\section*{Thomas--Fermi screening of a point charge}

\textbf{Student.} A fixed charge $Ze$ in a vacuum has a potential that falls as $1/r$. Why should an electron gas turn that into an exponential?

\textbf{Lecturer.} Because the potential changes the density, and the changed density feeds back into the potential. We use SI units, with $e>0$ and electron charge $-e$. These are the premises.
\begin{enumerate}
\item The gas has uniform density $n$ at zero temperature, with two spin states and $g$ equivalent valleys. Each valley has an isotropic parabolic band of mass $m$.
\item The electrons interact through the mean electrostatic potential alone. A rigid background of charge density $+en$ neutralises the unperturbed gas.
\item The host is a linear medium of relative permittivity $\kappa$. Jellium in a vacuum is the case $\kappa=1$, $g=1$, with $m$ the free-electron mass.
\item The impurity is a fixed point charge $Ze$ with $Z>0$. Its potential $\phi(r)$, including the response of the gas, vanishes far away.
\item The response is local: $\phi$ varies little over a distance $1/k_F$, so each small region is treated as a uniform gas.
\item The response is linear: $e\phi\ll E_F$.
\end{enumerate}

\textbf{Student.} Then I need the density of a uniform gas first.

\textbf{Lecturer.} Fill the Fermi sphere of every valley with both spins:
\begin{equation}
n=2g\int_{k<k_F}\frac{d^3k}{(2\pi)^3}=\frac{g k_F^3}{3\pi^2},
\qquad E_F=\frac{\hbar^2k_F^2}{2m}.
\label{eq:count}
\end{equation}
As a function of the largest kinetic energy $E$, the density is therefore
\begin{equation}
n_0(E)=\frac{g(2mE)^{3/2}}{3\pi^2\hbar^3}.
\label{eq:n0}
\end{equation}

\textbf{Student.} An electron near the impurity has potential energy $-e\phi$. Why, then, does the density contain $\mu+e\phi$, with a plus sign?

\textbf{Lecturer.} In equilibrium the highest occupied level has the same total energy $\mu$ everywhere. Otherwise, moving an electron from a region with a higher level to one with a lower level would reduce the energy. The largest local kinetic energy $E(r)$ thus obeys $E(r)-e\phi(r)=\mu$. Far away $\phi=0$, which fixes $\mu=E_F$. Hence
\begin{equation}
n(r)=n_0\bigl(\mu+e\phi(r)\bigr).
\label{eq:local}
\end{equation}
A positive charge lowers the potential energy, leaves room for more kinetic energy, and raises the density.

\textbf{Student.} And the linear step?

\textbf{Lecturer.} Expand to first order in $e\phi$. Since $n_0\propto E^{3/2}$,
\begin{equation}
\delta n(r)=n(r)-n\simeq e\phi(r)\,\frac{dn}{d\mu},
\qquad \frac{dn}{d\mu}=\frac{3n}{2E_F}.
\label{eq:linear}
\end{equation}
The background cancels $-en$, so Poisson's equation contains the impurity and the density change:
\begin{equation}
-\varepsilon_0\kappa\nabla^2\phi=Ze\,\delta(\mathbf r)-e\,\delta n(r).
\label{eq:poisson}
\end{equation}
Insert (\ref{eq:linear}) and collect the terms in $\phi$:
\begin{equation}
\nabla^2\phi-k_{TF}^2\phi=-\frac{Ze}{\varepsilon_0\kappa}\,\delta(\mathbf r),
\qquad
k_{TF}^2=\frac{e^2}{\varepsilon_0\kappa}\frac{dn}{d\mu}
=\frac{3ne^2}{2\varepsilon_0\kappa E_F}.
\label{eq:screen}
\end{equation}

\textbf{Student.} You promised me an exponential. So far I have a differential equation.

\textbf{Lecturer.} Away from the origin, write $\phi=u/r$. For a spherical function $\nabla^2\phi=u''/r$, so $u''=k_{TF}^2u$ and
\begin{equation}
u(r)=A\,e^{-k_{TF}r}+B\,e^{k_{TF}r}.
\end{equation}
The potential vanishes at infinity, hence $B=0$. To find $A$, apply Gauss's law to a small sphere. The electron charge inside it tends to zero with the radius, because $\delta n\propto 1/r$ there while the volume element is $4\pi r^2dr$. The flux must therefore approach that of the bare impurity:
\begin{equation}
\lim_{r\to0}\bigl(-4\pi r^2\phi'(r)\bigr)
=\lim_{r\to0}4\pi A(1+k_{TF}r)e^{-k_{TF}r}
=4\pi A=\frac{Ze}{\varepsilon_0\kappa}.
\end{equation}
The result is
\begin{equation}
\phi(r)=\frac{Ze}{4\pi\varepsilon_0\kappa\,r}\,e^{-k_{TF}r}.
\label{eq:yukawa}
\end{equation}

\textbf{Student.} How does this become a dielectric function?

\textbf{Lecturer.} Define $f(\mathbf q)=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}f(\mathbf r)$, so that $\nabla^2$ becomes $-q^2$. Equation (\ref{eq:screen}) then gives
\begin{equation}
\phi(q)=\frac{Ze}{\varepsilon_0\kappa\,(q^2+k_{TF}^2)}.
\end{equation}
With the electron response switched off but the host kept, the potential is $\phi_{\rm ext}(q)=Ze/(\varepsilon_0\kappa q^2)$. The dielectric function of the gas, relative to the host, is their ratio:
\begin{equation}
\epsilon(q)=\frac{\phi_{\rm ext}(q)}{\phi(q)}=1+\frac{k_{TF}^2}{q^2}.
\label{eq:eps}
\end{equation}

\textbf{Student.} Is the impurity fully compensated, or just mostly?

\textbf{Lecturer.} Compute the charge. From (\ref{eq:linear}), (\ref{eq:screen}) and (\ref{eq:yukawa}),
\begin{equation}
\rho_{\rm ind}(r)=-e\,\delta n=-\varepsilon_0\kappa k_{TF}^2\phi
=-Ze\,\frac{k_{TF}^2}{4\pi r}\,e^{-k_{TF}r}.
\end{equation}
Integration by parts gives the electron charge within radius $r$:
\begin{equation}
Q_{\rm ind}(r)=-Ze\,k_{TF}^2\int_0^r s\,e^{-k_{TF}s}\,ds
=-Ze\left[1-(1+k_{TF}r)e^{-k_{TF}r}\right].
\label{eq:cloud}
\end{equation}
As $r\to\infty$ this tends to $-Ze$. The compensation is complete.

\textbf{Student.} I object. Your $\phi$ diverges at the origin, so $e\phi\ll E_F$ fails there. Why trust the total charge?

\textbf{Lecturer.} The failure near the origin is real: (\ref{eq:yukawa}) solves the linearised equation, which we have imposed at every $r$. The total charge, however, needs less. Integrate (\ref{eq:poisson}) over a sphere of radius $r$, without linearising $\delta n$:
\begin{equation}
-4\pi\varepsilon_0\kappa\,r^2\phi'(r)=Ze+Q_{\rm ind}(r).
\end{equation}
Whenever $r^2\phi'\to0$ at large $r$, the induced charge is $-Ze$. That conclusion uses Gauss's law and the decay of the field, not the form of $\delta n$ near the impurity.

\textbf{Student.} Can I also write $k_{TF}$ in terms of the density alone?

\textbf{Lecturer.} Yes, once $m$, $g$ and $\kappa$ are fixed. Put (\ref{eq:count}) into (\ref{eq:screen}) and introduce the scaled Bohr radius $a^*$:
\begin{equation}
k_{TF}^2=\frac{g\,m e^2k_F}{\pi^2\varepsilon_0\kappa\hbar^2}
=\frac{4g k_F}{\pi a^*},
\qquad a^*=\frac{4\pi\varepsilon_0\kappa\hbar^2}{me^2}.
\label{eq:ktf}
\end{equation}
Define $r_s$ by $\frac{4\pi}{3}(r_sa^*)^3n=1$. Then $k_Fr_sa^*=(9\pi/4g)^{1/3}$, and
\begin{equation}
\left(\frac{k_{TF}}{k_F}\right)^2=\frac{4g}{\pi k_Fa^*}
=\frac4\pi\left(\frac{4}{9\pi}\right)^{1/3}g^{4/3}r_s .
\label{eq:rs}
\end{equation}
The numerical prefactor is 0.663. For one valley the squared ratio is this prefactor times $r_s$; several valleys bring in the factor $g^{4/3}$.

\textbf{Student.} Then show me phosphorus-doped silicon, with its valleys.

\textbf{Lecturer.} Take 10²⁰ cm$^{-3}$ electrons in $g=6$ valleys, and single out one donor ion with $Z=1$. The model treats all the other donors as the uniform background, with one electron supplied per donor. Each valley is given an assumed isotropic mass of 0.3 free-electron masses. For $\kappa$ we use the compiled static dielectric constant of silicon, 11.7 at 300 K (Ioffe Institute), and assume the same value in the zero-temperature model.

Equation (\ref{eq:count}) gives $k_F=$ 0.790 nm$^{-1}$ and $E_F=$ 79.3 meV. The scaled Bohr radius is 2.06 nm. From (\ref{eq:ktf}), $k_{TF}=$ 1.71 nm$^{-1}$, so the screening length is
\begin{equation}
\lambda=\frac1{k_{TF}}=0.585\ \mathrm{nm}.
\end{equation}
By (\ref{eq:cloud}), a fraction 0.264 of the screening charge lies within $\lambda$.

\textbf{Student.} Do the premises survive those numbers?

\textbf{Lecturer.} Test them. At $r=\lambda$ the energy $e\phi$ is 77.4 meV, which is 0.976 of $E_F$. This is more than one half, so the linear premise is not met there. With $x=e\phi/E_F$, the local relation (\ref{eq:local}) gives a density change larger than the linear one by the factor
\begin{equation}
\frac{(1+x)^{3/2}-1}{3x/2}=1.21
\end{equation}
for the same potential.

The test of the linear premise compares $e\phi(r)$ with $E_F$, and the figure extends it from $r=\lambda$ to other distances, with the electron response switched off for comparison. Both curves are for $Z=1$ and $\kappa=11.7$; the screened one uses 10²⁰ cm$^{-3}$ electrons in $g=6$ valleys of mass 0.3 free-electron masses. The screened curve crosses $E_F$ just inside $\lambda$ and becomes small compared with $E_F$ only well outside it, while the unscreened one falls much more slowly.

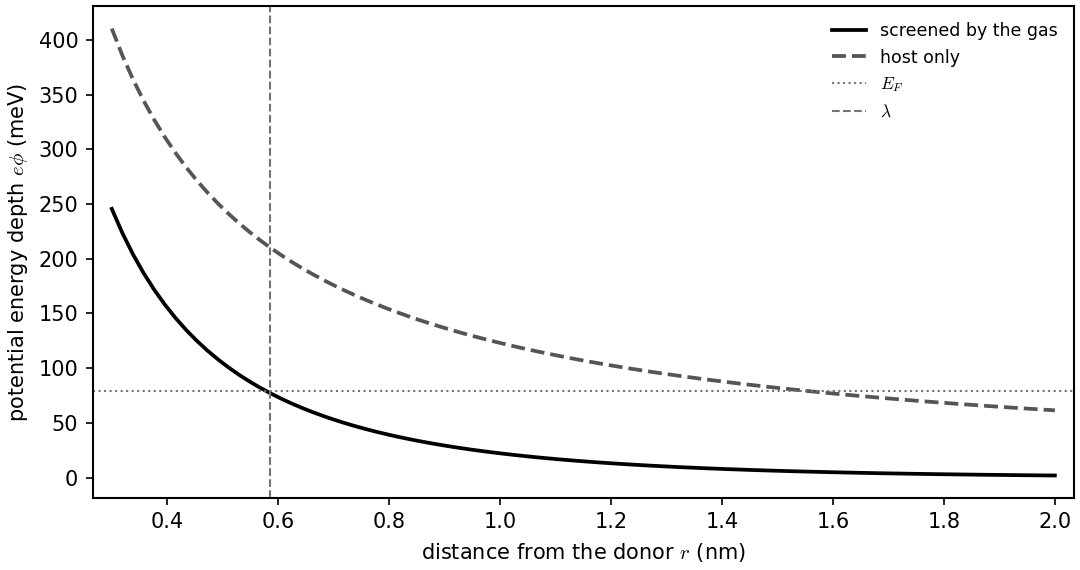

For locality, differentiate (\ref{eq:yukawa}): $-\phi'/\phi=k_{TF}+1/r$, which exceeds $k_{TF}$ at every $r$. Slow variation over $1/k_F$ therefore requires $k_{TF}\ll k_F$. Here $k_{TF}/k_F=$ 2.16, so that premise is not met either.

\textbf{Student.} So what does the screening length mean?

\textbf{Lecturer.} The value 0.585 nm is the length given by the linearised local model at this density. Since both premises fail the test, it is the model's number and not an established screening length of Si:P.